# The point-dipole assumption in Förster transfer

## Premises and the point-dipole result

An excited donor D and a ground-state acceptor A are held at fixed positions and orientations in a rigid host. The vector $\mathbf R=R\hat{\mathbf R}$ runs from the centre of D to the centre of A. Units are SI, $\omega$ is the angular frequency and $\lambda=2\pi c/\omega$ the vacuum wavelength. Five premises hold throughout.

1. The host is a transparent, nonmagnetic continuum whose refractive index $n$ is constant across the spectra. The molecular charge distributions are effective ones embedded in it, and the same distributions govern transfer, emission and absorption.
2. The molecules interact through the instantaneous Coulomb force, screened by $n^2$, which presupposes $R\ll\lambda/2\pi n$. Their orbitals do not overlap.
3. The coupling is weak enough for the golden rule. The vibrations of the two molecules are independent and in thermal equilibrium before the transfer, and the acceptor relaxes before it can return the energy.
4. Each vibronic transition density is one electronic density multiplied by a vibrational overlap (the Condon approximation).
5. The molecules are small compared with $\lambda/2\pi n$ and couple to light through their transition dipoles.

The golden rule then gives the transfer rate

$$k=\frac{2\pi}{\hbar^2}\,V^2\int S_D(\omega)\,S_A(\omega)\,d\omega, \tag{1}$$

where $S_D$ and $S_A$ are the thermally averaged Franck–Condon distributions for donor emission and acceptor absorption, each of unit area. The coupling is the Coulomb energy of the two electronic transition densities,

$$V=\frac{1}{4\pi\varepsilon_0n^2}\iint\frac{\rho_D(\mathbf r)\,\rho_A(\mathbf s)}{|\mathbf R+\mathbf s-\mathbf r|}\,d^3r\,d^3s. \tag{2}$$

A transition density is the matrix element of the charge density between the ground and excited electronic states, whose wave functions we take to be real. The positions $\mathbf r$ and $\mathbf s$ are measured from the centres of D and A. The first moments of the densities are the transition dipoles $\mu_D\hat{\mathbf d}$ and $\mu_A\hat{\mathbf a}$, and three cosines specify the geometry:

$$u=\hat{\mathbf d}\cdot\hat{\mathbf R},\qquad v=\hat{\mathbf a}\cdot\hat{\mathbf R},\qquad w=\hat{\mathbf d}\cdot\hat{\mathbf a}.$$

The **point-dipole assumption** replaces Eq. (2) by

$$V_0=\frac{\kappa\,\mu_D\mu_A}{4\pi\varepsilon_0n^2R^3},\qquad \kappa=w-3uv. \tag{3}$$

The dipoles and line shapes are eliminated with the electric-dipole formulas for spontaneous emission and absorption in a medium,

$$\frac{Q_D}{\tau_D}f_D(\omega)=\frac{n\omega^3\mu_D^2S_D(\omega)}{3\pi\varepsilon_0\hbar c^3},\qquad \frac{\ln10}{N_{\mathrm A}}\,\epsilon_A(\omega)=\frac{\pi\omega\mu_A^2S_A(\omega)}{3n\varepsilon_0\hbar c}. \tag{4}$$

Here $\tau_D$ and $Q_D$ are the lifetime and fluorescence quantum yield of the donor without an acceptor, and $f_D$ is its photon emission spectrum, normalised to unit area. The molar decadic absorption coefficient $\epsilon_A$ refers to randomly oriented acceptors and is an area per mole; $N_{\mathrm A}$ is the Avogadro constant. Inserting Eqs. (3) and (4) in Eq. (1) gives the point-dipole rate

$$k_0=\frac{9\ln10\;\kappa^2Q_Dc^4}{8\pi N_{\mathrm A}n^4\tau_DR^6}\int\frac{f_D(\omega)\,\epsilon_A(\omega)}{\omega^4}\,d\omega .$$

With $c/\omega=\lambda/2\pi$ and $f_D(\omega)|d\omega|=f_D(\lambda)|d\lambda|$, this becomes Förster's result,

$$k_0=\frac1{\tau_D}\left(\frac{R_0}{R}\right)^6,\qquad R_0^6=\frac{9\ln10\;\kappa^2Q_DJ}{128\pi^5N_{\mathrm A}n^4},\qquad J=\int f_D(\lambda)\,\epsilon_A(\lambda)\,\lambda^4\,d\lambda. \tag{5}$$

Transfer competes with the donor's own decay at the rate $1/\tau_D$. The efficiency $E$ and its point-dipole value $E_0$ are therefore

$$E=\frac{k\tau_D}{1+k\tau_D},\qquad E_0=\frac{1}{1+(R/R_0)^6}. \tag{6}$$

To keep the orientation visible we write $R_0=|\kappa|^{1/3}R_1$, where $R_1$ is the critical radius for $\kappa^2=1$.

## Where the assumption enters

The assumption is used at a single step, the passage from Eq. (2) to Eq. (3). By premise 4 the line shapes in Eq. (1) do not depend on the spatial form of the transition densities. By premise 5 the spectra in Eq. (4) still measure $\mu_D$ and $\mu_A$ when the molecules have a finite size. The overlap integral $J$ and the length $R_1$ thus survive when the assumption is dropped, and the rate becomes

$$k=\frac1{\tau_D}\left(\frac{R_1}{R}\right)^6K^2,\qquad K=\frac{4\pi\varepsilon_0n^2R^3}{\mu_D\mu_A}\,V. \tag{7}$$

The point-dipole assumption is the statement $K=\kappa$.

Let the densities be confined to spheres of radii $r_D$ and $r_A$. For $R>r_D+r_A$ the kernel of Eq. (2) has the convergent expansion

$$\frac1{|\mathbf R+\mathbf s-\mathbf r|}=\sum_{i,j\ge0}\frac{(-1)^i}{i!\,j!}\,(\mathbf r\cdot\nabla)^i(\mathbf s\cdot\nabla)^j\,\frac1R, \tag{8}$$

where $\nabla$ acts on $\mathbf R$. The term $(i,j)$ couples the $i$th moment of the donor to the $j$th moment of the acceptor and falls off as $R^{-(i+j+1)}$. The ground and excited states are orthogonal, so each transition density has zero total charge and the terms with $i=0$ or $j=0$ vanish. The series begins with $(1,1)$, which is Eq. (3).

The order of the next term depends on symmetry. We assume that each molecule has an inversion centre. A dipole-allowed transition then connects states of opposite parity, so that $\rho(-\mathbf r)=-\rho(\mathbf r)$ and every even moment is zero. This removes the dipole–quadrupole terms $(2,1)$ and $(1,2)$. The first correction consists of the dipole–octupole terms $(3,1)$ and $(1,3)$, which fall off as $R^{-5}$, and the terms after them fall off as $R^{-7}$.

## The dipole–octupole term

We assume that each transition density lies along the axis of its dipole, with a charge per unit length $q(x)$ that is odd in $x$ and positive for $x>0$. Its first and third moments define the dipole and a length $\ell$:

$$\mu=\int x\,q(x)\,dx,\qquad \mu\ell^2=\int x^3q(x)\,dx.$$

For two opposite point charges, $\ell$ is half their separation. Inserting Eq. (8) in Eq. (2) gives

$$K=-R^3\left[(\hat{\mathbf d}\cdot\nabla)(\hat{\mathbf a}\cdot\nabla)+\frac{\ell_D^2}{6}(\hat{\mathbf d}\cdot\nabla)^3(\hat{\mathbf a}\cdot\nabla)+\frac{\ell_A^2}{6}(\hat{\mathbf d}\cdot\nabla)(\hat{\mathbf a}\cdot\nabla)^3\right]\frac1R+O(R^{-4}).$$

The generating function of the Legendre polynomials supplies the derivatives along $\hat{\mathbf d}$:

$$(\hat{\mathbf d}\cdot\nabla)^i\frac1R=\frac{(-1)^i\,i!\,P_i(u)}{R^{i+1}},\qquad P_1=u,\quad P_3=\tfrac12(5u^3-3u).$$

The remaining derivative follows from $\nabla u=(\hat{\mathbf d}-u\hat{\mathbf R})/R$. It produces two vectors,

$$\begin{aligned}\mathbf e_1&=R^3\,\nabla\frac{P_1(u)}{R^2}=(\hat{\mathbf d}-u\hat{\mathbf R})-2u\,\hat{\mathbf R},\\ \mathbf e_3&=R^5\,\nabla\frac{P_3(u)}{R^4}=P_3'(u)\,(\hat{\mathbf d}-u\hat{\mathbf R})-4P_3(u)\,\hat{\mathbf R}.\end{aligned} \tag{9}$$

The first term of $K$ is $\hat{\mathbf a}\cdot\mathbf e_1=w-3uv=\kappa$, as Eq. (3) requires. The second is $\ell_D^2g_D/R^2$ with $g_D=\hat{\mathbf a}\cdot\mathbf e_3$, and the third follows from the second by exchanging the two molecules. Hence

$$K=\kappa+\frac{G}{R^2}+O(R^{-4}),\qquad G=\ell_D^2\,g_D+\ell_A^2\,g_A, \tag{10}$$

with

$$\begin{aligned}g_D&=\tfrac32(5u^2-1)\,w-\tfrac52\,uv\,(7u^2-3),\\ g_A&=\tfrac32(5v^2-1)\,w-\tfrac52\,uv\,(7v^2-3).\end{aligned} \tag{11}$$

For parallel axes, $w=1$ and $u=v$, the two angular factors are equal. The lengths then enter through the combination $L^2=\ell_D^2+\ell_A^2$, as in these three geometries:

| Parallel axes | $u^2$ | $\kappa$ | $G$ |
|---|---|---|---|
| collinear | $1$ | $-2$ | $-4L^2$ |
| side by side | $0$ | $1$ | $-\tfrac32L^2$ |
| magic angle | $\tfrac13$ | $0$ | $\tfrac{14}{9}L^2$ |

If each density consists of two charges $\pm\mu/2\ell$ at $x=\pm\ell$, Eq. (2) can also be evaluated without expansion:

$$K=\frac{R^3}{4\ell_D\ell_A}\sum_{\sigma,\sigma'=\pm1}\frac{\sigma\sigma'}{|\mathbf R+\sigma'\ell_A\hat{\mathbf a}-\sigma\ell_D\hat{\mathbf d}|}. \tag{12}$$

In the collinear geometry the four terms combine to

$$K=\frac{-2R^4}{[R^2-(\ell_A+\ell_D)^2]\,[R^2-(\ell_A-\ell_D)^2]}=-2-\frac{4L^2}{R^2}+O(R^{-4}),$$

which reproduces the first row of the table.

## Rate, critical radius and efficiency of one pair

For $\kappa\neq0$ define $\Lambda=G/\kappa$, an area that can have either sign. Squaring Eq. (10) gives the corrected rate,

$$k=\frac1{\tau_D}\left(\frac{R_0}{R}\right)^6\left[1+\frac{2\Lambda}{R^2}+O(R^{-4})\right]. \tag{13}$$

This form requires $R\gg r_D+r_A$ and $R^2\gg|\Lambda|$. A collinear pair has $\Lambda=2L^2$ and transfers faster than point dipoles do. A side-by-side pair has $\Lambda=-\tfrac32L^2$ and transfers more slowly.

The critical radius is the separation $R_{1/2}$ at which $k\tau_D=1$ and $E=\tfrac12$. Put $R_{1/2}=R_0+\delta R$ in Eq. (13). To first order, $-6\,\delta R/R_0+2\Lambda/R_0^2=0$, so

$$\delta R=\frac{\Lambda}{3R_0}. \tag{14}$$

The relative shift of the radius is one sixth of the relative change of the rate at $R_0$.

From Eq. (6), $dE/d\ln k=E(1-E)$. The first correction to the efficiency is therefore

$$\delta E=\frac{2\Lambda}{R^2}\,E_0(1-E_0)=\frac{2\Lambda}{R_0^2}\,\frac{y^4}{(1+y^6)^2},\qquad y=\frac{R}{R_0}. \tag{15}$$

The derivative of the last fraction vanishes where $4(1+y^6)=12y^6$, that is at $y^6=\tfrac12$. There $E_0=\tfrac23$, and $\delta E$ reaches its extreme value

$$\delta E_{\mathrm{ext}}=\frac{2^{7/3}}{9}\,\frac{\Lambda}{R_0^2}. \tag{16}$$

For $\kappa=0$ the point-dipole rate vanishes at every distance and, if $G\neq0$, the correction becomes the leading term. Equations (7) and (10) then give

$$k\simeq\frac{R_1^6\,G^2}{\tau_D\,R^{10}},\qquad R_{1/2}\simeq\left(R_1^3\,|G|\right)^{1/5}. \tag{17}$$

## Frozen random orientations

Let $\hat{\mathbf d}$ and $\hat{\mathbf a}$ be independent, isotropically distributed and fixed during the donor lifetime. Angle brackets denote the average over both directions. Each pair has its own rate and its own efficiency, so the two quantities must be averaged separately.

### The mean rate

The term $(i,j)$ of $K$ is proportional to $(\hat{\mathbf d}\cdot\nabla)^i(\hat{\mathbf a}\cdot\nabla)^jR^{-1}$. As a polynomial in the components of $\hat{\mathbf d}$ it is homogeneous of degree $i$, and it is harmonic because $\nabla^2R^{-1}=0$. It is thus a spherical harmonic of degree $i$ in $\hat{\mathbf d}$, and likewise of degree $j$ in $\hat{\mathbf a}$. Different terms are orthogonal under the average; in particular $\langle\kappa G\rangle=0$ and $\langle g_Dg_A\rangle=0$.

The vector $\hat{\mathbf d}-u\hat{\mathbf R}$ is perpendicular to $\hat{\mathbf R}$ and has squared length $1-u^2$. Equation (9) therefore gives $|\mathbf e_1|^2=1+3u^2$ and

$$\langle\kappa^2\rangle=\tfrac13\int_0^1(1+3u^2)\,du=\tfrac23,\qquad \langle g_D^2\rangle=\tfrac13\int_0^1\left[(1-u^2)P_3'^{\,2}+16P_3^2\right]du=\tfrac43.$$

By symmetry $\langle g_A^2\rangle$ has the same value. With $\bar R_0=(2/3)^{1/6}R_1$, the mean rate is

$$\langle k\rangle=\frac1{\tau_D}\left(\frac{\bar R_0}{R}\right)^6\left[1+\frac{2(\ell_D^4+\ell_A^4)}{R^4}+O(R^{-8})\right]. \tag{18}$$

The correction of relative order $R^{-2}$ has cancelled.

### The mean efficiency

The efficiency is a smooth function of $K$, so its first correction can be written $\delta E=(G/R^2)\,\partial E_0/\partial\kappa$, a form that also holds at $\kappa=0$. We need averages of the type $\langle G\,\Phi(\kappa)\rangle$, with $\Phi$ a function of $\kappa$.

Fix $\hat{\mathbf d}$ and split $\mathbf e_3$ into parts parallel and perpendicular to $\mathbf e_1$. Rotating $\hat{\mathbf a}$ about $\mathbf e_1$ leaves $\kappa=\hat{\mathbf a}\cdot\mathbf e_1$ unchanged and averages the contribution of the perpendicular part to zero. Inside the average, $g_D$ may thus be replaced by $p(u)\,\kappa$, where

$$p(u)=\frac{\mathbf e_1\cdot\mathbf e_3}{|\mathbf e_1|^2}=\frac{(1-u^2)P_3'+8uP_3}{1+3u^2}=\frac{25u^4-6u^2-3}{2(1+3u^2)}.$$

Exchanging the molecules leaves $\kappa$ and the distribution of orientations unchanged, so $g_A$ gives the same average as $g_D$. Since $\kappa\,\partial E_0/\partial\kappa=2E_0(1-E_0)$,

$$\langle\delta E\rangle=\frac{2L^2}{R^2}\,\big\langle p(u)\,E_0(1-E_0)\big\rangle. \tag{19}$$

The cosine $\xi$ of the angle between $\hat{\mathbf a}$ and $\mathbf e_1$ is uniformly distributed. In terms of it, $\kappa=(1+3u^2)^{1/2}\xi$ and $E_0=b^2\xi^2/(1+b^2\xi^2)$, with $b=(1+3u^2)^{1/2}(R_1/R)^3$. Integration over $\xi$ leaves

$$\langle E_0\rangle=\int_0^1\left(1-\frac{\arctan b}{b}\right)du,\qquad \langle\delta E\rangle=\frac{L^2}{R^2}\int_0^1p(u)\left(\frac{\arctan b}{b}-\frac1{1+b^2}\right)du. \tag{20}$$

The cancellation in the mean rate corresponds to $\langle p\,\kappa^2\rangle=0$. In Eq. (19) the weight $\kappa^2$ is replaced by $E_0(1-E_0)$, which is not proportional to it, and a term of order $L^2$ remains.

### A dilute film

Let the acceptors be placed independently, with number density $C$, anywhere outside a sphere of radius $R_c>r_D+r_A$ about the donor. The film is thick enough to be treated as unbounded, and the donors do not exchange energy with one another. A volume element holds an acceptor with probability $C\,d^3R$, while configurations with two acceptors contribute at order $C^2$. To first order in $C$ the efficiency of the film is $C\Omega$, with the transfer volume

$$\Omega=\int_{R_c}^\infty4\pi R^2\,\langle E\rangle\,dR=\Omega_0+\delta\Omega. \tag{21}$$

The two parts come from $\langle E_0\rangle$ and $\langle\delta E\rangle$. Both integrands can be continued to $R=0$, so we integrate from zero, marking the results with an asterisk, and afterwards subtract the part inside $R_c$. At fixed orientation,

$$\int_0^\infty R^2E_0\,dR=\frac{\pi}{6}R_0^3,\qquad \int_0^\infty E_0(1-E_0)\,dR=\frac{\pi}{18}R_0.$$

With $R_0=|\kappa|^{1/3}R_1$ and Eq. (19), these give

$$\Omega_0^*=\frac{2\pi^2}{3}\,I_0R_1^3,\qquad \delta\Omega^*=\frac{4\pi^2}{9}\,I_1L^2R_1, \tag{22}$$

where

$$I_0=\langle|\kappa|\rangle=\frac12\int_0^1(1+3u^2)^{1/2}du,\qquad I_1=\langle p\,|\kappa|^{1/3}\rangle=\frac34\int_0^1p(u)\,(1+3u^2)^{1/6}du.$$

Quadrature yields $I_0=$ 0.690 and $I_1=$ −0.322. The relative correction is

$$\frac{\delta\Omega^*}{\Omega_0^*}=\frac{2I_1}{3I_0}\,\frac{L^2}{R_1^2}, \tag{23}$$

with the negative coefficient $2I_1/3I_0=$ −0.311. The parts to be subtracted are the integrals of $4\pi R^2$ times the expressions in Eq. (20) from $0$ to $R_c$.

## Size of the correction for a model of pyrene and perylene in PMMA

Two centrosymmetric model molecules, each with a two-charge transition density, take the places of the pyrene donor and the perylene acceptor. A uniform dielectric takes the place of the poly(methyl methacrylate) (PMMA) film. All the following parameters are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| refractive index $n$ | 1.5 |
| donor quantum yield $Q_D$ | 0.6 |
| donor lifetime $\tau_D$ | 300 ns |
| $f_D(\lambda)$, Gaussian: centre, standard deviation | 390 nm, 15 nm |
| $\epsilon_A(\lambda)$, Gaussian: centre, standard deviation | 420 nm, 20 nm |
| peak of $\epsilon_A$ | 3 × 10⁷ cm² mol⁻¹ |
| half-lengths $\ell_D$, $\ell_A$ | 0.3 nm, 0.4 nm |
| closest approach $R_c$ | 1 nm |

Equation (5) gives $J=$ 3.03 × 10⁻¹¹ cm⁶ mol⁻¹, $R_1=$ 3.83 nm and $\bar R_0=$ 3.58 nm. The lengths give $L^2=$ 0.25 nm², so the small parameter $L^2/R_1^2$ equals 0.017. The multipole series converges for separations above $\ell_D+\ell_A=$ 0.70 nm.

**Rate of one pair.** The next table compares the first correction, Eq. (13), with the unexpanded coupling of Eq. (12) inserted in Eq. (7).

| Geometry | $R$ (nm) | $k_0$ (s⁻¹) | $k/k_0$, first correction | $k/k_0$, unexpanded |
|---|---|---|---|---|
| collinear | 1 | 4.21 × 10¹⁰ | 2.000 | 3.923 |
| collinear | 2 | 6.57 × 10⁸ | 1.250 | 1.305 |
| collinear | 4 | 1.03 × 10⁷ | 1.062 | 1.066 |
| side by side | 1 | 1.05 × 10¹⁰ | 0.250 | 0.537 |
| side by side | 2 | 1.64 × 10⁸ | 0.812 | 0.837 |
| side by side | 4 | 2.57 × 10⁶ | 0.953 | 0.955 |

At 4 nm the dipole–octupole term reproduces the change in the rate to within a tenth of that change, in both geometries. At 1 nm it misses by more than half of the change, and the unexpanded coupling is needed. The efficiency at that distance is close to unity with either coupling: for the side-by-side pair, the fraction $1-E$ of donors that do not transfer rises from 3.2 × 10⁻⁴ for point dipoles to 5.9 × 10⁻⁴ with Eq. (12).

The collinear and side-by-side rates leave the point-dipole value in opposite directions as the molecules approach, as the plot of $k/k_0$ against $R$ shows for $\ell_D=$ 0.3 nm and $\ell_A=$ 0.4 nm. The first correction, Eq. (13), stays close to the unexpanded result down to about 2 nm. At shorter distances it underestimates the gain of the collinear pair and overestimates the loss of the side-by-side pair.

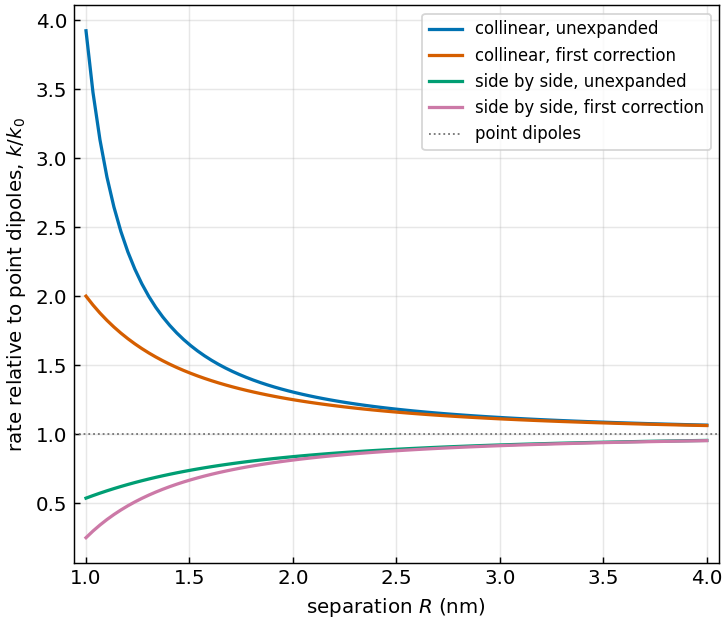

**Critical radius and efficiency of one pair.** The shift from Eq. (14) can be compared with the root of $k\tau_D=1$ for the unexpanded coupling. The last column is Eq. (16).

| Geometry | $R_0$ (nm) | $\delta R$, first correction (nm) | $\delta R$, unexpanded (nm) | $\delta E_{\mathrm{ext}}$ |
|---|---|---|---|---|
| collinear | 4.83 | 0.0345 | 0.0345 | 0.0120 |
| side by side | 3.83 | -0.0326 | -0.0326 | -0.0143 |

In both geometries the critical radius moves by less than one per cent, and the first correction to the efficiency stays below two percentage points at every distance. The magic-angle pair, for which Eq. (5) predicts no transfer at all, reaches $E=\tfrac12$ at 1.85 nm according to Eq. (17), and at 1.82 nm with the unexpanded coupling.

**Random orientations.** At $R=\bar R_0$, Eq. (18) raises the mean rate by 0.041 %. At the same distance Eq. (20) gives $\langle E_0\rangle=$ 0.379 and $\langle\delta E\rangle=$ −0.0030, a relative decrease of 0.79 %. The mean efficiency thus moves in the opposite direction to the mean rate, and by a relative amount more than ten times as large.

**The film.** Equation (22) gives $\Omega_0^*=$ 255 nm³ and $\delta\Omega^*=$ −1.35 nm³. Subtracting the parts inside $R_c$ leaves $\Omega_0=$ 251 nm³ and $\delta\Omega=$ −1.34 nm³. The acceptor density cancels in the ratio of the two, and the first correction to the point-dipole assumption lowers the transfer efficiency of the dilute model film by 0.53 % of its value.